# Loss-limited resolution of a near-field superlens

**Statement.** A slab of thickness $d$ and permittivity $\varepsilon_s=-\varepsilon_h+i\varepsilon''$ lies in a host of real permittivity $\varepsilon_h>0$. Fields vary as $e^{-i\omega t}$, so loss means $\varepsilon''>0$. Let $t(q)$ be the potential transmitted to the rear face, divided by the incident potential at the front face, for a lateral pattern $\cos qx$ of period $\Lambda=2\pi/q$. In the quasi-static limit $|t|$ is greatest at

$$q_p=\frac{1}{2d}\ln\!\left(1+\frac{4\varepsilon_h^2}{\varepsilon''^2}\right),\qquad |t(q_p)|=\frac{\sqrt{\varepsilon_h^2+\varepsilon''^2}}{\varepsilon''},$$

and $|t|>1$ holds for $0<q<2q_p$. For $\varepsilon''\ll\varepsilon_h$,

$$q_p\simeq\frac1d\ln\frac{2\varepsilon_h}{\varepsilon''},\qquad \Lambda_p\simeq\frac{2\pi d}{\ln(2\varepsilon_h/\varepsilon'')}.$$

If the host gaps from object to slab and from slab to image add up to $d$, the image amplitude falls steadily with $q$ and reaches about one half at $q_p$. This half-amplitude criterion makes $\Lambda_p$ the resolved period. The smallest amplified period is $\Lambda_p/2$.

## Two-mode model

Each face carries one surface-charge mode. With unit incident potential and the factor $\cos qx$ left out,

$$\phi(z)=e^{-qz}+u_1e^{-q|z|}+u_2e^{-q|z-d|}.$$

This is continuous and obeys Laplace's equation off the faces. With $g=e^{-qd}$ and $\ell=(\varepsilon_s+\varepsilon_h)/(\varepsilon_s-\varepsilon_h)$, continuity of $\varepsilon\,\partial_z\phi$ at $z=0$ and $z=d$ gives

$$\begin{pmatrix}\ell&-g\\-g&\ell\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=\begin{pmatrix}-1\\g\end{pmatrix}.$$

Solving for the two amplitudes,

$$t=g+gu_1+u_2=\frac{g(\ell^2-1)}{\ell^2-g^2}.$$

## Proof

Put $s=\varepsilon''/(2\varepsilon_h)$ and $y=e^{qd}$. Then $\ell=is/(-1+is)$, and completing the square gives

$$|t|^2=\frac{1+4s^2}{4s^2+B^2},\qquad B=\frac{1+s^2}{y}-s^2y.$$

**Peak.** $|t|$ is greatest where $B=0$, that is $y^2=1+1/s^2$. This gives $q_p$ and $|t(q_p)|=\sqrt{1+4s^2}/(2s)$, as stated.

**Amplified band.** $|t|>1$ requires $|B|<1$. $B$ decreases with $y$, equals $1$ at $y=1$ and $-1$ at $y=1+1/s^2$. The upper edge is therefore $q=2q_p$.

**Image.** The host gaps multiply $t$ by $1/y$, so the image amplitude $T=t/y$ obeys

$$|T|^2=\frac{1+4s^2}{(1+s^2)^2+2s^2(1-s^2)y^2+s^4y^4}.$$

The derivative of the denominator with respect to $y^2$ is $2s^2(1-s^2+s^2y^2)$, which is positive for $y\ge1$. Hence $|T|$ falls from 1 at $q=0$, and

$$|T(q_p)|=\frac12\sqrt{\frac{1+4s^2}{1+s^2}}\;\to\;\frac12\quad(s\to0).$$

The peak, amplified band and image steps of the proof are illustrated by $|t|$ and $|T|$ plotted against $qd$, with assumed $\varepsilon_h=$ 2.4 and $\varepsilon''=$ 0.4 held fixed. The rear-face amplitude $|t|$ peaks at $q_p$ and returns to 1 at $2q_p$. The image amplitude $|T|$ has no peak: it falls steadily and is close to one half at $q_p$.

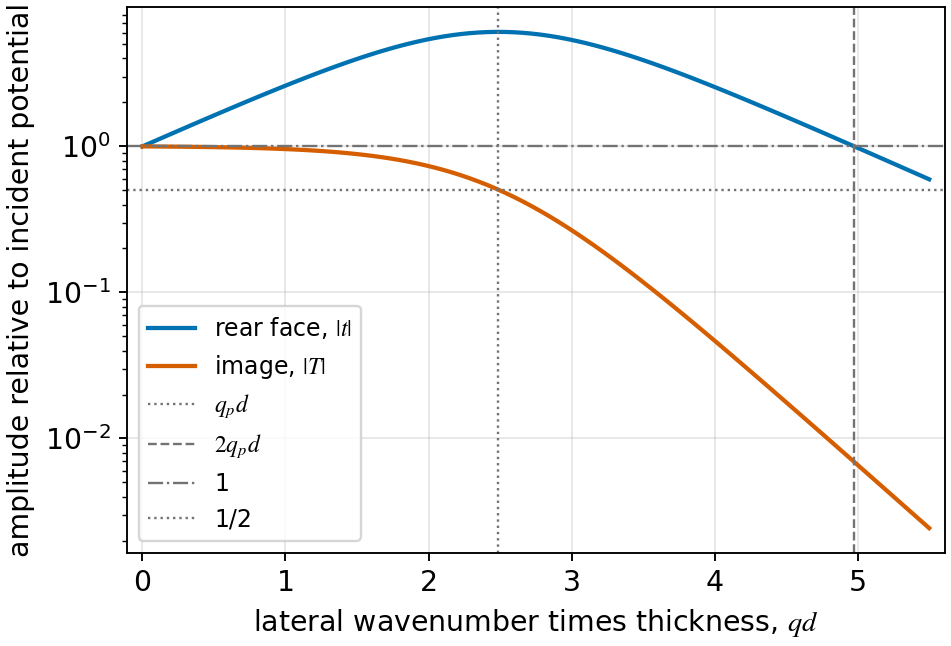

## Numbers

Take a model metal film of 35 nm between polymer layers at a vacuum wavelength of 365 nm, with assumed $\varepsilon_h=$ 2.4 and assumed $\varepsilon''=$ 0.4.

| Quantity | Two-mode model | Small-loss form |
|---|---|---|
| Resolved period $\Lambda_p$ (nm) | 88.38 | 88.50 |
| Smallest amplified period (nm) | 44.19 | 44.25 |
| Greatest $\lvert t\rvert$ | 6.083 | 6.000 |
| Image amplitude at $q_p$ | 0.5051 | 1/2 |

The small-loss form overstates the period by 0.14 %.

**Premises.** The faces are flat, the permittivities local and the incident field p-polarised with prescribed sources. The wave equation gives the squared decay constant $q^2-\varepsilon(2\pi/\lambda)^2$, and the quasi-static limit drops the second term. In the host at $q_p$ the dropped term is 0.14 of $q_p^2$ for these parameters, so the tabulated values belong to the quasi-static model.